## The assumption: an uncorrelated ground state

Configuration interaction singles (CIS) describes an excited state by exciting one electron at a time from a single determinant $|0\rangle$. Let $i,j$ label occupied and $a,b$ empty spin orbitals, all real, so that

$$|I\rangle=\sum_{ia}c_{ia}\,a_a^\dagger a_i|0\rangle,\qquad \sum_{ia}c_{ia}^2=1 .$$

The transition density is $\rho_{pq}=\langle\Psi_0|a_p^\dagger a_q|I\rangle$. If the ground state $\Psi_0$ is $|0\rangle$ itself, then $\rho_{ia}=c_{ia}$. The reverse block vanishes, $\rho_{ai}=\langle 0|a_a^\dagger a_i|I\rangle=0$, because orbital $a$ is empty in $|0\rangle$. That is where the assumption enters. It leaves one $o\times v$ matrix, whose singular value decomposition gives at most $\min(o,v)$ pairs of natural transition orbitals (NTOs), with weights (squared singular values) that sum to one.

## The first correction

Split $H=H_0+V$. $H_0$ contains the reference energy, the whole singles block, and higher determinants at the reference energy plus their orbital-energy gaps. $V$ is the rest. Assume that $V$ does not couple $|0\rangle$ to singles. To first order the ground state then gains doubles:

$$|\Psi_0\rangle=|0\rangle+\sum_{i<j,\,a<b}t_{ij}^{ab}\,a_a^\dagger a_i a_b^\dagger a_j|0\rangle,\qquad
t_{ij}^{ab}=-\frac{(ia|jb)-(ib|ja)}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.$$

An integral is zero if the two spins in either of its orbital pairs differ. Acting on the single $j\to b$, the operator $a_a^\dagger a_i$ produces the double $ij\to ab$, so

$$\rho_{ai}=\sum_{jb}t_{ij}^{ab}c_{jb}.$$

The excited state also gains doubles and triples, but a one-electron operator cannot connect these to $|0\rangle$. The new block is therefore the complete first-order correction.

For a singlet, write $c_{ia}=X_{ia}/\sqrt2$ and $\rho_{ai}=Y_{ia}/\sqrt2$ for each spin, with spatial labels from here on. Adding the same-spin and opposite-spin amplitudes gives

$$Y_{ia}=-\sum_{jb}\frac{2(ia|jb)-(ib|ja)}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}\,X_{jb}.$$

The spatial density now has two off-diagonal blocks, $X$ and $Y^T$. Its singular values are those of $X$ together with those of $Y$, so up to $2\min(o,v)$ pairs appear.

## A model of naphthalene

The Pariser–Parr–Pople (PPP) model has one orbital per carbon, hopping $-t$ along bonds and repulsion

$$\gamma(R)=\frac{U}{\sqrt{1+(4\pi\varepsilon_0UR/e^2)^2}} .$$

The assumed parameters are $t=$ 2.4 eV, $U=$ 11 eV and bond length $d=$ 1.4 Å, in two fused regular hexagons. Integrals are $(pq|rs)=\sum_{\mu\nu}p_\mu q_\mu\gamma_{\mu\nu}r_\nu s_\nu$.

The orbitals are kept as eigenvectors of the bond matrix, with eigenvalues $x_p$. The CI is confined to four of them: occupied $g,h$ and empty $l,m$, with $x=1,w,-w,-1$ and $w^2+w-1=0$, $w>0$. Along the upper five-atom chain,

$$g=\frac{(1,0,-1,0,1)}{\sqrt6},\qquad h=\frac{(w,1,0,-1,-w)}{\sqrt{4(1+w^2)}} .$$

The lower chain repeats $g$ and reverses the sign of $h$. Changing the sign on every second atom, so that bonded atoms get opposite factors, turns $h$ into $l$ and $g$ into $m$. The four orbitals have different mirror symmetries, so the reference does not couple to singles within this window.

By the pairing theorem for this half-filled model, every site holds one electron on average. Up to a common constant, $\varepsilon_p=-t\,x_p-\sum_k(pk|pk)$, summed over the five occupied orbitals. The gap $\varepsilon_l-\varepsilon_h$ is 8.71 eV.

**$L_b$.** This state is $(g\to l)-(h\to m)$, with $X_{gl}=-X_{hm}=1/\sqrt2$. The sign rule makes the products $gl$ and $hm$ equal on every atom, and the sum for $Y$ reduces to

$$\frac{Y_{gl}}{X_{gl}}=\frac{Y_{hm}}{X_{hm}}=\frac{(gl|gl)-(gm|hl)}{2(\varepsilon_l-\varepsilon_g)} .$$

This ratio is 0.0511. The two contributions to the dipole still cancel.

**$L_a$.** This state is the lower CIS mixture of $h\to l$ and $g\to m$. Its transition dipole along the short axis is

$$M=\sqrt2\sum_{ia}(X_{ia}+Y_{ia})\,y_{ia},$$

in units of the elementary charge, with $y_{ia}=\sum_\mu i_\mu y_\mu a_\mu$.

| Quantity | $L_a$ | $L_b$ |
|---|---|---|
| NTO weights from $X$ | 0.829, 0.171 | 1/2, 1/2 |
| Added squared norm $\sum Y_{ia}^2$ | 0.00288 | 0.00261 |
| Dipole length, CIS | 0.647 Å | 0 |
| Dipole length, corrected | 0.579 Å | 0 |

## Reading the result

The first-order ground-state correction lowers the $L_a$ dipole by 10.4 % in this model. At fixed excitation energy the intensity scales as $M^2$, so its first-order reduction is 20.9 %.

For $L_a$ the squared norm of $Y$ is smaller than the relative change of the dipole: the norm is quadratic in the amplitudes, whereas the dipole changes linearly. A small squared norm of the neglected block therefore does not guarantee an equally small error in the dipole. To test the assumption for the electric transition dipole $M$, computed from the position matrix elements $y_{ia}=y_{ai}$, evaluate $Y$ and replace $X$ by $X+Y$.

Does the squared norm of $Y$ also understate the dipole correction when the repulsion is weaker or stronger? The plot shows both quantities for $L_a$ against $U$, on a logarithmic vertical scale, with $t=$ 2.4 eV and $d=$ 1.4 Å held fixed. The squared norm lies far below the relative reduction of the dipole over the whole range.

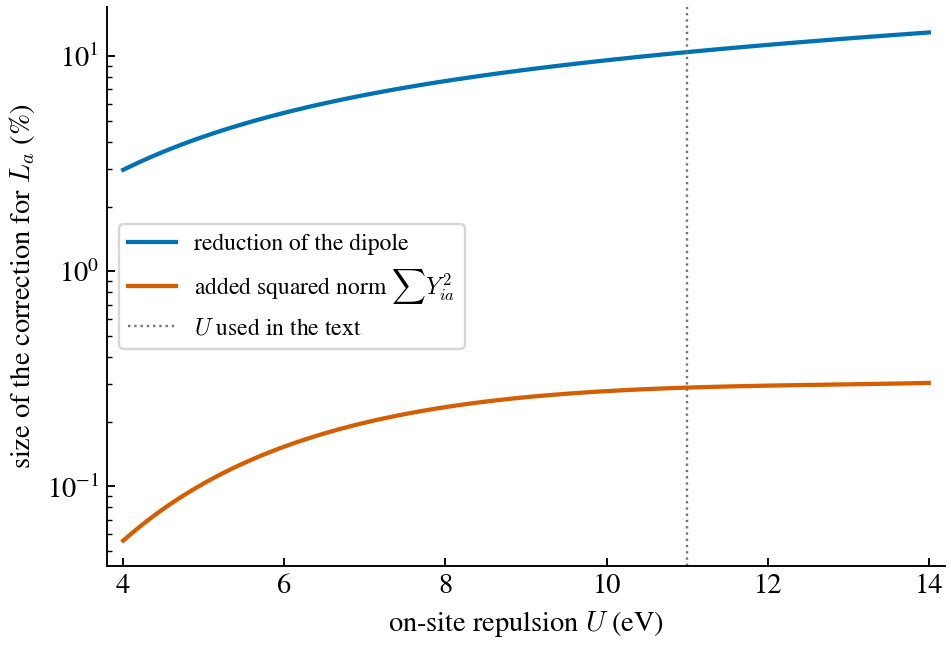

